\section*{Closed conditioner tracks at rational sweep ratios}

\subsection*{Statement}

A polishing pad turns at constant angular speed $\Omega$. A conditioner that does not rotate carries a diamond, treated as a point in contact with the pad, out and back along a fixed radial line through the pad axis. The radial motion repeats with period $T$, one sweep cycle. On the outward half the radial speed is $u(r)>0$, the same in each cycle. Let the pad make $p/q$ turns per cycle, with $p$ and $q$ positive integers without common factor:
\begin{equation}
\Omega T = 2\pi\,\frac{p}{q}. \label{eq:ratio}
\end{equation}
Then three statements hold.

\begin{enumerate}
\item At each radius $r$ inside the sweep, the outward passes cross the circle of radius $r$ at $q$ pad azimuths, separated by the arc $2\pi r/q$.
\item The path on the pad closes after $q$ cycles, and later cycles cut no new track.
\item The local spacing of the outward tracks, measured normal to the motion, is
\begin{equation}
d(r)=\frac{2\pi r}{q}\,\sin\alpha ,\qquad \tan\alpha=\frac{u(r)}{\Omega r}, \label{eq:spacing}
\end{equation}
where $\alpha$ is the angle between the track and the circumferential direction.
\end{enumerate}

Local spacing means the following. Let $N$ be a smooth function on the pad that takes successive integer values on successive tracks. Then $d=1/|\nabla N|$.

\subsection*{Values for a model with three tracks}

The model has an assumed sweep from $a=40$ mm to $b=360$ mm at constant speed $u$ in both directions, with instantaneous reversal, and an assumed ratio $p/q$ with $p=20$ and $q=3$. With the stroke $L=b-a$, its spacing is
\begin{equation}
d(r)=\frac{2L}{p}\cos\alpha ,\qquad \tan\alpha=\frac{Lq}{\pi p\,r}. \label{eq:model}
\end{equation}

\begin{center}
\begin{tabular}{lcc}
Radius $r$ (mm) & 100 & 350 \\
Arc between crossings $2\pi r/q$ (mm) & 209.4 & 733.0 \\
Track angle $\alpha$ (degrees) & 8.69 & 2.50 \\
Normal spacing $d$ (mm) & 31.63 & 31.97
\end{tabular}
\end{center}

From the inner to the outer radius the arc grows by the factor 3.5, while the normal spacing grows by 1.06 percent. The wider arc is offset by a flatter track.

The plot below shows the arc between crossings and the normal spacing across the whole sweep from 40 mm to 360 mm, with $p=20$ and $q=3$ held fixed. The arc grows in proportion to $r$, while the normal spacing stays almost level, just below $2L/p=32$ mm.

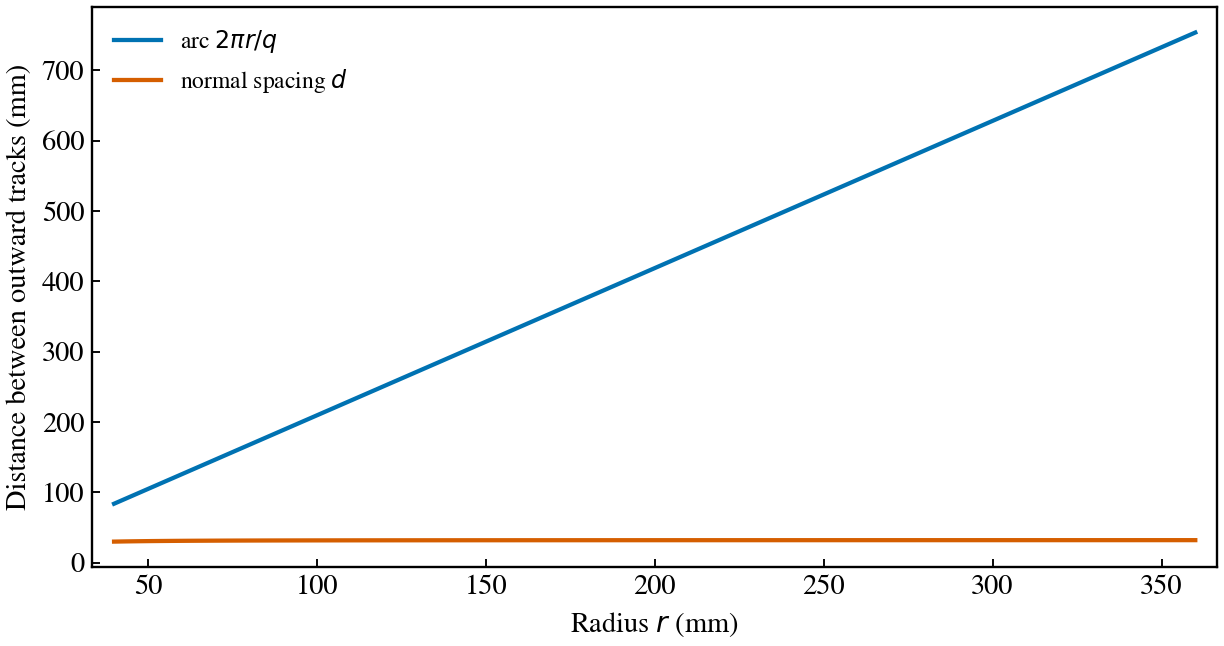

\subsection*{Proof of the general statement}

Let $\varphi$ be the azimuth fixed to the pad, counted opposite to the sense of pad rotation. The diamond then advances as $\varphi=\Omega t$. Number the cycles $n=0,1,2,\dots$ and let $\tau(r)$ be the time from the start of a cycle until the outward pass reaches $r$, so that $d\tau/dr=1/u(r)$. Outward pass $n$ crosses radius $r$ at
\begin{equation}
\varphi_n(r)=\Omega\,[nT+\tau(r)]=2\pi\,\frac{np}{q}+\Omega\,\tau(r)\pmod{2\pi}. \label{eq:azimuth}
\end{equation}

\textbf{Number of azimuths.} Passes $n$ and $m$ cross at the same azimuth when $(n-m)p$ is a multiple of $q$. Since $p$ and $q$ have no common factor, this requires $n-m$ to be a multiple of $q$. The passes $n=0,\dots,q-1$ therefore have $q$ different azimuths. Relative to $\Omega\tau(r)$ these are multiples of $2\pi/q$, and a full turn holds $q$ such multiples, so each one is occupied. Adjacent crossings are $2\pi/q$ apart in angle and $2\pi r/q$ apart in arc.

\textbf{Closure.} After $q$ cycles the diamond is back at its starting radius with the same direction of sweep, and by \eqref{eq:ratio} the pad has made $p$ whole turns. The path then repeats point by point. The inward passes obey the same argument with their own crossing time in place of $\tau(r)$ and form a second family of $q$ crossings.

\textbf{Normal spacing.} Define
\begin{equation}
N(r,\varphi)=\frac{q}{2\pi}\,\bigl[\varphi-\Omega\,\tau(r)\bigr]. \label{eq:count}
\end{equation}
By \eqref{eq:azimuth}, $N$ equals $np$ modulo $q$ on pass $n$. Since $np$ runs through all residues, the outward tracks are the curves of integer $N$. In polar coordinates
\begin{equation}
|\nabla N|=\sqrt{\left(\frac{\partial N}{\partial r}\right)^2+\left(\frac{1}{r}\frac{\partial N}{\partial\varphi}\right)^2}
=\frac{q}{2\pi}\sqrt{\frac{\Omega^2}{u^2}+\frac{1}{r^2}} ,
\end{equation}
and the reciprocal is
\begin{equation}
d=\frac{2\pi r}{q}\,\frac{u}{\sqrt{u^2+\Omega^2r^2}} .
\end{equation}
Relative to the pad the diamond has radial velocity $u$ and circumferential velocity $\Omega r$. Hence $\tan\alpha=u/(\Omega r)$, the last fraction is $\sin\alpha$, and \eqref{eq:spacing} follows.

\subsection*{The three-site ring}

At fixed $r$, the possible crossings for $q=3$ are three sites on a ring, at angles $0$, $2\pi/3$ and $4\pi/3$ from the crossing of pass 0. For $q=2$, lowest terms leave one possible step, since $p$ must be odd. The ring with $q=3$ is the smallest that admits two different steps, $p\equiv1$ and $p\equiv2$ modulo 3, and so can show that the set of sites does not depend on $p$. A step by one site is the matrix
\begin{equation}
C=\begin{pmatrix}0&0&1\\1&0&0\\0&1&0\end{pmatrix},\qquad C^3=1 ,
\end{equation}
and one sweep cycle is $C^p$. For $p=20$ this is $C^{20}=C^2$, so passes 0, 1 and 2 cross at sites 0, 2 and 1. The visits during three cycles add up to
\begin{equation}
1+C^{20}+C^{40}=1+C^2+C=\begin{pmatrix}1&1&1\\1&1&1\\1&1&1\end{pmatrix}. \label{eq:visits}
\end{equation}
From any starting site, each site is visited once. The fourth pass starts the list again, because $C^{60}=1$.

For $p=19$ the cycle is $C^{19}=C$. The order becomes 0, 1, 2 and the sum in \eqref{eq:visits} is unchanged. For $p=21$ the fraction $p/3$ is not in lowest terms. Then $C^{21}=1$, each pass repeats the first, and there is one azimuth, in agreement with the reduced denominator $q=1$.

\subsection*{Spacing in the model and comparison}

At constant speed a cycle lasts $T=2L/u$. Inserted in \eqref{eq:ratio}, this gives
\begin{equation}
\frac{u}{\Omega}=\frac{Lq}{\pi p},
\end{equation}
which is the track angle in \eqref{eq:model}. The pad speed has dropped out. With $\sin\alpha=\tan\alpha\cos\alpha$, the general spacing becomes
\begin{equation}
d=\frac{2\pi r}{q}\,\frac{Lq}{\pi p\,r}\,\cos\alpha=\frac{2L}{p}\cos\alpha .
\end{equation}
Here $2L/p=32.00$ mm is the radial distance between adjacent tracks at fixed azimuth. Since $\alpha$ falls as $r$ grows, $d$ rises with $r$ and stays below $2L/p$.

The local spacing can be compared with straight-line distances on the pad. Take a point on a track at $r=100$ mm. At azimuth $x$ from this point, the adjacent turns outside ($+$) and inside ($-$) have radius
\begin{equation}
\rho_\pm(x)=r\pm\frac{2L}{p}+\frac{u}{\Omega}\,x ,
\end{equation}
and their distance from the point is $\sqrt{r^2+\rho_\pm^2-2r\rho_\pm\cos x}$. Its minimum over $x$ is 31.72 mm for the outer turn and 31.47 mm for the inner turn. The local value, 31.63 mm, lies between the two.